## Sparse recovery of force constants by $\ell_1$ minimisation

### The linear problem

Let $u_1,\dots,u_d$ be the Cartesian displacements of the atoms that may move in a crystal, all other atoms being held at their equilibrium sites. The premise is that the potential energy is a polynomial of sixth order in these displacements,

$$V=V_0+\sum_{2\le|\alpha|\le 6}\varphi_\alpha\prod_{a=1}^{d}\frac{u_a^{\alpha_a}}{\alpha_a!},\qquad |\alpha|=\sum_a\alpha_a .$$

Here $\alpha=(\alpha_1,\dots,\alpha_d)$ is a list of non-negative integers. Linear terms are absent because $u=0$ is an equilibrium. Differentiation at $u=0$ shows that $\varphi_\alpha$ is the partial derivative of $V$ taken $\alpha_a$ times with respect to each $u_a$, that is, a force constant of order $|\alpha|$.

The force component along coordinate $a$ is

$$F_a=-\frac{\partial V}{\partial u_a}=-\sum_{\alpha_a\ge1}\varphi_\alpha\,\frac{u_a^{\alpha_a-1}}{(\alpha_a-1)!}\prod_{b\ne a}\frac{u_b^{\alpha_b}}{\alpha_b!}.$$

It is of fifth order in the displacements but linear in the force constants. Stack the force components from several displaced configurations (snapshots) into a vector $F$ with $m$ entries. Then $F=B\varphi$, where the entries of $B$ are the known factors, minus sign included, that multiply the $\varphi_\alpha$.

Columns of $B$ that belong to different orders have different units. Let $n_\alpha=\|B_\alpha\|_2$ be the Euclidean length of column $\alpha$, assumed nonzero, and define

$$A_\alpha=B_\alpha/n_\alpha,\qquad \Phi_\alpha=n_\alpha\varphi_\alpha .$$

Then $F=A\Phi$, the columns of $A$ have unit length, and every $\Phi_\alpha$ has the unit of force, so that $\|\Phi\|_1=\sum_\alpha|\Phi_\alpha|$ is defined. The vectors $\Phi$ and $\varphi$ vanish at the same positions.

The number $p$ of unknowns follows by counting. Lists with $|\alpha|\le6$ correspond one to one to lists of $d+1$ non-negative integers with sum 6, the extra entry being $6-|\alpha|$. There are $\binom{d+6}{6}$ of them. Removing the constant and the $d$ linear terms leaves

$$p=\binom{d+6}{6}-1-d .$$

If $m<p$, the kernel of $A$ contains nonzero vectors and $F=A\Phi$ does not fix $\Phi$. The additional premise is sparsity: the true vector has at most $s$ nonzero entries. The estimate examined here is the solution of

$$\min_{\Phi}\|\Phi\|_1\quad\text{subject to}\quad A\Phi=F. \tag{1}$$

From here on the columns are numbered $j=1,\dots,p$.

### A guarantee from mutual coherence

The mutual coherence of unit-length columns is

$$\mu=\max_{i\ne j}|A_i\cdot A_j| .$$

**Theorem.** Let $\mu>0$. If $A\Phi=F$ has a solution $\Phi$ with $s$ nonzero entries and

$$s<\frac12\left(1+\frac1\mu\right), \tag{2}$$

then $\Phi$ is the unique solution of (1).

*Proof.* Any other solution has the form $\Phi+h$ with $Ah=0$ and $h\neq0$. Taking the scalar product of $Ah=0$ with $A_i$ and using $A_i\cdot A_i=1$ gives

$$h_i=-\sum_{j\ne i}(A_i\cdot A_j)\,h_j ,\qquad\text{hence}\qquad |h_i|\le\mu\left(\|h\|_1-|h_i|\right).$$

Solving for $|h_i|$,

$$|h_i|\le\frac{\mu}{1+\mu}\,\|h\|_1 . \tag{3}$$

No entry of a kernel vector can thus carry more than this fraction of its $\ell_1$ norm. Let $S$ be the set of positions where $\Phi$ is nonzero. Summing (3) over $S$ and using (2) in the form $s\mu/(1+\mu)<1/2$,

$$\sum_{i\in S}|h_i|\le\frac{s\mu}{1+\mu}\|h\|_1<\frac12\|h\|_1,\qquad\text{so}\qquad \sum_{i\in S}|h_i|<\sum_{i\notin S}|h_i| .$$

The triangle inequality on $S$, together with $\Phi_i=0$ outside $S$, now gives

$$\|\Phi+h\|_1\ge\|\Phi\|_1-\sum_{i\in S}|h_i|+\sum_{i\notin S}|h_i|>\|\Phi\|_1 .$$

Every other solution has a larger norm. $\square$

The same $\Phi$ is also the unique sparsest solution. A different solution with $s$ or fewer nonzero entries would satisfy (2) as well and would be the unique minimiser too, a contradiction. If $\mu=0$, the columns are orthonormal, the kernel is trivial, and there is at most one solution for any $s$.

The strict inequality in (2) cannot be relaxed to equality. Take as columns the four tetrahedral bond directions

$$A=\frac1{\sqrt3}\begin{pmatrix}1&1&-1&-1\\1&-1&1&-1\\1&-1&-1&1\end{pmatrix}.$$

Different columns have scalar product $-1/3$, so $\mu=1/3$ and the right side of (2) is 2. The kernel consists of the multiples of $(1,1,1,1)$. The vectors $(1,1,0,0)$ and $(0,0,-1,-1)$ differ by a kernel vector, so they produce the same force, and they have the same $\ell_1$ norm. For $s=2$ uniqueness is lost, whereas a single nonzero bond force is recovered from three force components.

### Noisy forces and soft thresholding

If the forces contain errors, the equality in (1) is replaced by a penalty. With the factor $1/2$ as convention, the LASSO estimate minimises

$$L(\Phi)=\frac12\|F-A\Phi\|_2^2+\lambda\|\Phi\|_1,\qquad\lambda>0 .$$

Let the columns be orthonormal, $A^{T}A=I$, which requires $m\ge p$. Define $x=A^{T}F$. Expanding the square,

$$\frac12\|F-A\Phi\|_2^2=\frac12\|F\|_2^2-x\cdot\Phi+\frac12\|\Phi\|_2^2=\frac12\|\Phi-x\|_2^2+\frac12\left(\|F\|_2^2-\|x\|_2^2\right).$$

The last bracket does not depend on $\Phi$. The problem therefore splits into $p$ separate ones: minimise

$$\ell(y)=\frac12(y-x_j)^2+\lambda|y| .$$

This function is strictly convex and grows without bound, so it has one minimum. There are three cases.

- If $x_j>\lambda$, the point $y=x_j-\lambda$ is positive and satisfies $\ell'(y)=y-x_j+\lambda=0$.
- If $x_j<-\lambda$, the point $y=x_j+\lambda$ is negative and satisfies $\ell'(y)=y-x_j-\lambda=0$.
- If $|x_j|\le\lambda$, then $\ell(y)-\ell(0)=\frac12y^2-x_jy+\lambda|y|\ge\frac12y^2$, so the minimum is at $y=0$.

Together,

$$\hat\Phi_j=\operatorname{sign}(x_j)\,\max(|x_j|-\lambda,0). \tag{4}$$

To choose $\lambda$, let $F=A\Phi+\varepsilon$ with independent normal errors of mean zero and standard deviation $\varsigma$. Then $x_j-\Phi_j=A_j\cdot\varepsilon$ is normal with standard deviation $\varsigma$, because $A_j$ has unit length. It exceeds $\lambda$ in magnitude with probability $\operatorname{erfc}(z)$, where $z=\lambda/(\sqrt2\,\varsigma)$. Substituting $t=z+y$ in the integral for erfc and using $(z+y)^2\ge z^2+y^2$ for $z,y\ge0$,

$$\operatorname{erfc}(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-(z+y)^2}dy\le e^{-z^2}.$$

The probability that any of the $p$ errors exceeds $\lambda$ is at most $p\,e^{-\lambda^2/2\varsigma^2}$. This equals a chosen $\eta$ if

$$\lambda=\varsigma\sqrt{2\ln(p/\eta)} . \tag{5}$$

With probability at least $1-\eta$, then, $|x_j-\Phi_j|\le\lambda$ for all $j$. In that event (4) returns zero wherever $\Phi_j=0$. Since (4) moves $x_j$ by at most $\lambda$, each estimate lies within $2\lambda$ of $\Phi_j$. Each coefficient with $|\Phi_j|>2\lambda$ has $|x_j|>\lambda$ and is kept.

### How many force components a random design needs

Return to noiseless forces and problem (1). Let the entries of the $m\times p$ matrix $A$ be independent standard normal variables. The columns are not normalised individually in this section. Let $1\le s<p$.

**A cone that contains all competitors.** Let $\Phi$ have $s$ nonzero entries at the positions $S$, with signs $\sigma_i$. For $i\in S$, $|\Phi_i+h_i|\ge\sigma_i(\Phi_i+h_i)=|\Phi_i|+\sigma_ih_i$. Hence $\|\Phi+h\|_1\le\|\Phi\|_1$ implies that $h$ lies in

$$C=\Big\{h:\ \sum_{i\in S}\sigma_ih_i+\sum_{i\notin S}|h_i|\le0\Big\}.$$

If the kernel of $A$ meets $C$ only at $h=0$, then $\Phi$ is the unique solution of (1).

**Gordon's theorem.** Let $T$ be the set of unit vectors in $C$, let $g$ be a vector of $p$ independent standard normal variables, and let $w=\mathbb E\max_{h\in T}g\cdot h$. Let $E_m$ be the mean length of a vector of $m$ independent standard normal variables. Gordon's theorem, which holds for closed sets $T$ of unit vectors, states that if $E_m>w$, the kernel of $A$ misses $T$ with probability at least $1-e^{-(E_m-w)^2/2}$.

**A bound on $E_m$.** With $I_k=\int_0^\infty r^ke^{-r^2/2}dr$ the mean length is $E_m=I_m/I_{m-1}$. Integration by parts gives $I_{m+1}=m\,I_{m-1}$, so $E_mE_{m+1}=m$. Since the square of a mean does not exceed the mean square, $E_{m+1}\le\sqrt{m+1}$. Therefore

$$E_m^2\ge\frac{m^2}{m+1}>m-1 .$$

**A bound on $w$.** Choose $\tau\ge0$. Let $v_i=\tau\sigma_i$ on $S$, and outside $S$ let $v_i$ be the point of $[-\tau,\tau]$ closest to $g_i$. For $h\in T$,

$$v\cdot h\le\tau\Big(\sum_{i\in S}\sigma_ih_i+\sum_{i\notin S}|h_i|\Big)\le0,$$

so $g\cdot h\le(g-v)\cdot h\le\|g-v\|_2$. Outside $S$ the magnitude of $g_i-v_i$ is $\max(|g_i|-\tau,0)$, the soft threshold of (4). Using again that the square of a mean does not exceed the mean square,

$$w^2\le\mathbb E\|g-v\|_2^2=s(1+\tau^2)+(p-s)J(\tau),$$

$$J(\tau)=\frac{2}{\sqrt{2\pi}}\int_\tau^\infty(z-\tau)^2e^{-z^2/2}dz .$$

With $z=\tau+y$ and $(\tau+y)^2\ge\tau^2+y^2$,

$$J(\tau)\le e^{-\tau^2/2}\,\frac{2}{\sqrt{2\pi}}\int_0^\infty y^2e^{-y^2/2}dy=e^{-\tau^2/2}.$$

Set $\tau^2=2\ln(p/s)$. The second term is then at most $(p-s)s/p<s$, and

$$w^2\le W^2=2s\ln\frac{ep}{s}. \tag{6}$$

**One fixed vector.** Choose a failure probability $\eta<1$. If $\sqrt{m-1}\ge W+\sqrt{2\ln(1/\eta)}$, then $E_m-w>\sqrt{2\ln(1/\eta)}$. A fixed $\Phi$ with $s$ nonzero entries is thus recovered with probability at least $1-\eta$ when

$$m\ge1+\left(W+\sqrt{2\ln(1/\eta)}\right)^2 . \tag{7}$$

**All sparse vectors at once.** The cone $C$ depends on $\Phi$ through its positions and signs alone. Their number is $2^s\binom ps$. From $e^s\ge s^s/s!$ follows $\binom ps\le p^s/s!\le(ep/s)^s$, so there are at most $(2ep/s)^s$ cones. A vector with fewer nonzero entries adds no new case: enlarging $S$ replaces some $|h_i|$ by $\sigma_ih_i\le|h_i|$, so its cone is contained in one already counted. Requiring failure probability $\eta(2ep/s)^{-s}$ for each cone makes the sum at most $\eta$. One matrix then recovers every vector with at most $s$ nonzero entries, with probability at least $1-\eta$, when

$$m\ge1+\left(W+\sqrt{2s\ln\frac{2ep}{s}+2\ln\frac1\eta}\right)^2 . \tag{8}$$

Because $(a+b)^2\le2a^2+2b^2$, it suffices that $m\ge1+8s\ln(2ep/s)+4\ln(1/\eta)$.

**Why fewer rows cannot suffice in order of magnitude.** Let $A$ now be any real $m\times p$ matrix for which (1) recovers every vector with at most $s$ nonzero entries, $s$ even. Put $k=s/2$ and form $k$ disjoint blocks of $q=\lfloor p/k\rfloor$ columns. Selecting one column from each block gives $q^k$ selections. Those that agree with a given selection in at least $k/2$ blocks number at most $2^kq^{k/2}$: there are at most $2^k$ ways to name $\lceil k/2\rceil$ agreeing blocks, and the remaining blocks are free. Pick a selection, delete all that agree with it in at least $k/2$ blocks, and repeat. This yields

$$n\ge\frac{q^k}{2^kq^{k/2}}=\left(\frac q4\right)^{k/2}$$

selections, any two of which agree in fewer than $k/2$ blocks.

Let $x^{(i)}$ have the entry $1/k$ at the columns of selection $i$ and zero elsewhere, so $\|x^{(i)}\|_1=1$. Two such vectors differ in more than $k/2$ blocks, each of which contributes $2/k$, so $\|x^{(i)}-x^{(j)}\|_1>1$. On the range of $A$ define the norm $N(f)=\min\{\|x\|_1:Ax=f\}$. The difference $x^{(i)}-x^{(j)}$ has at most $2k=s$ nonzero entries and is itself the minimiser for its image. Hence the points $Ax^{(i)}$ have mutual $N$-distances above 1, while $N(Ax^{(i)})\le1$.

Balls of $N$-radius $1/2$ about these points are disjoint and lie in the ball of radius $3/2$ about the origin. The range has dimension $r\le m$, so comparing volumes gives $n\le3^r\le3^m$. Since $q\ge2p/s-1\ge p/s$,

$$m\ge\frac{s}{4\ln3}\,\ln\frac{p}{4s}. \tag{9}$$

**Result.** Let $p\ge16s$. Then $\ln(p/4s)\ge\frac12\ln(p/s)$ and $\ln(2ep/s)\le2\ln(p/s)$. Recovery of all vectors with at most $s$ nonzero entries, $s$ even, requires $m\ge s\ln(p/s)/(8\ln3)$. A Gaussian design achieves it with probability at least $1-\eta$ once $m\ge1+16s\ln(p/s)+4\ln(1/\eta)$. For fixed $\eta$ the required number of force components is of order $s\ln(p/s)$.

### Numerical illustration: a silicon cluster to sixth order

Consider one Si atom of the diamond structure and its four nearest neighbours, free to move while the rest of the crystal is held fixed. There are $d=$ 15 coordinates, and each snapshot supplies as many force components. Without use of symmetry, the expansion to sixth order has $p=$ 54248 force constants.

**Coherence.** Let the displacements be drawn independently from one normal distribution of mean zero. The force constants that multiply $u_1^4/4!$ and $u_1^6/6!$ have columns that are nonzero only in the rows for $F_1$, with entries $-u_1^3/3!$ and $-u_1^5/5!$. As the number of snapshots grows, the law of large numbers takes the scalar product of the normalised columns to

$$\frac{\mathbb E\,g^8}{\sqrt{\mathbb E\,g^6\;\mathbb E\,g^{10}}}=\frac{105}{\sqrt{15\cdot945}}=\frac{\sqrt7}{3},$$

with $g$ a standard normal variable; the width of the distribution cancels. The value is 0.882. In this limit $\mu$ is at least as large, and the right side of (2) is at most 1.07. For this design the coherence theorem covers a single nonzero force constant and no more.

**Gaussian model design.** Replace the polynomial design by a matrix of independent standard normal entries with the same $p$. Let $s=$ 100 be the assumed number of nonzero force constants and $\eta=$ 0.01 the chosen failure probability. The row counts, rounded up, and the numbers of snapshots that supply as many force components are as follows.

| Requirement | Rows $m$ | Snapshots |
|---|---|---|
| Necessary for all sparse vectors, (9) | 112 | 8 |
| Sufficient for one fixed vector, (7) | 1702 | 114 |
| Sufficient for all sparse vectors, (8) | 6131 | 409 |
| Necessary for a trivial kernel, $m\ge p$ | 54248 | 3617 |

Both sufficient counts lie below $p$. These counts belong to the Gaussian model and to the assumed $s$.

The bounds (7), (8) and (9) on the number of rows are plotted against $s$, before rounding, with $p=$ 54248 and $\eta=$ 0.01 held fixed. The sufficient count for one fixed vector stays below $p$ over the whole range shown. The sufficient count for all sparse vectors crosses the line $m=p$ at large $s$, and beyond that point (8) no longer promises a saving over a design with trivial kernel.

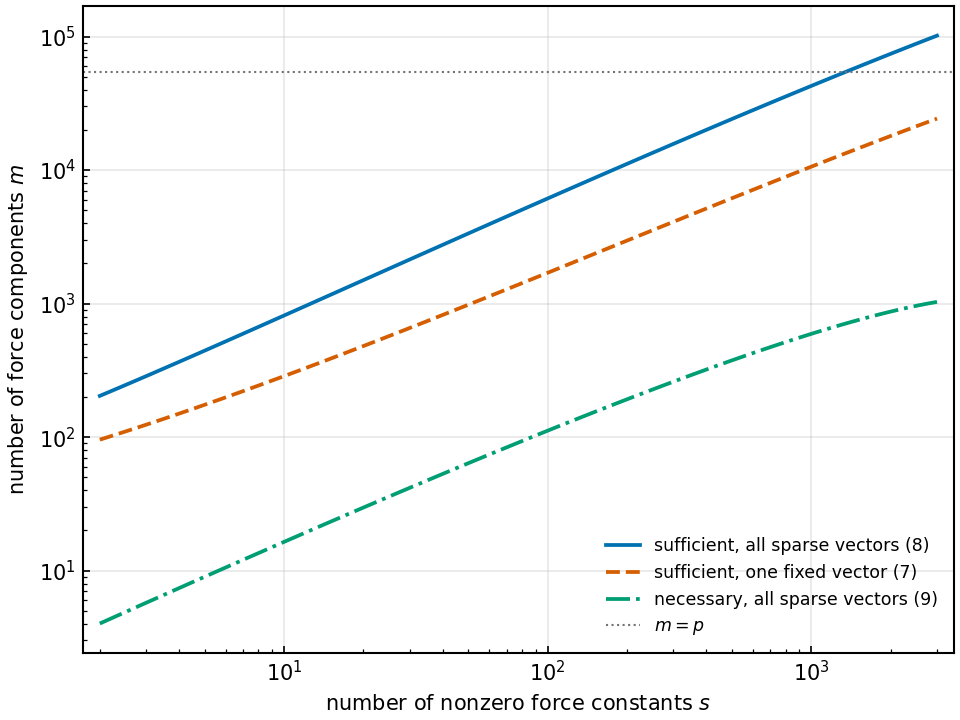

**Orthonormal model design.** With the same $p$ and $\eta$, orthonormal columns and an assumed force error of $\varsigma=$ 1 meV/Å, equation (5) gives the threshold $\lambda=$ 5.57 meV/Å. With probability at least $1-\eta$, soft thresholding then sets every vanishing coefficient to zero and keeps every scaled coefficient $\Phi_j$ larger in magnitude than $2\lambda=$ 11.1 meV/Å.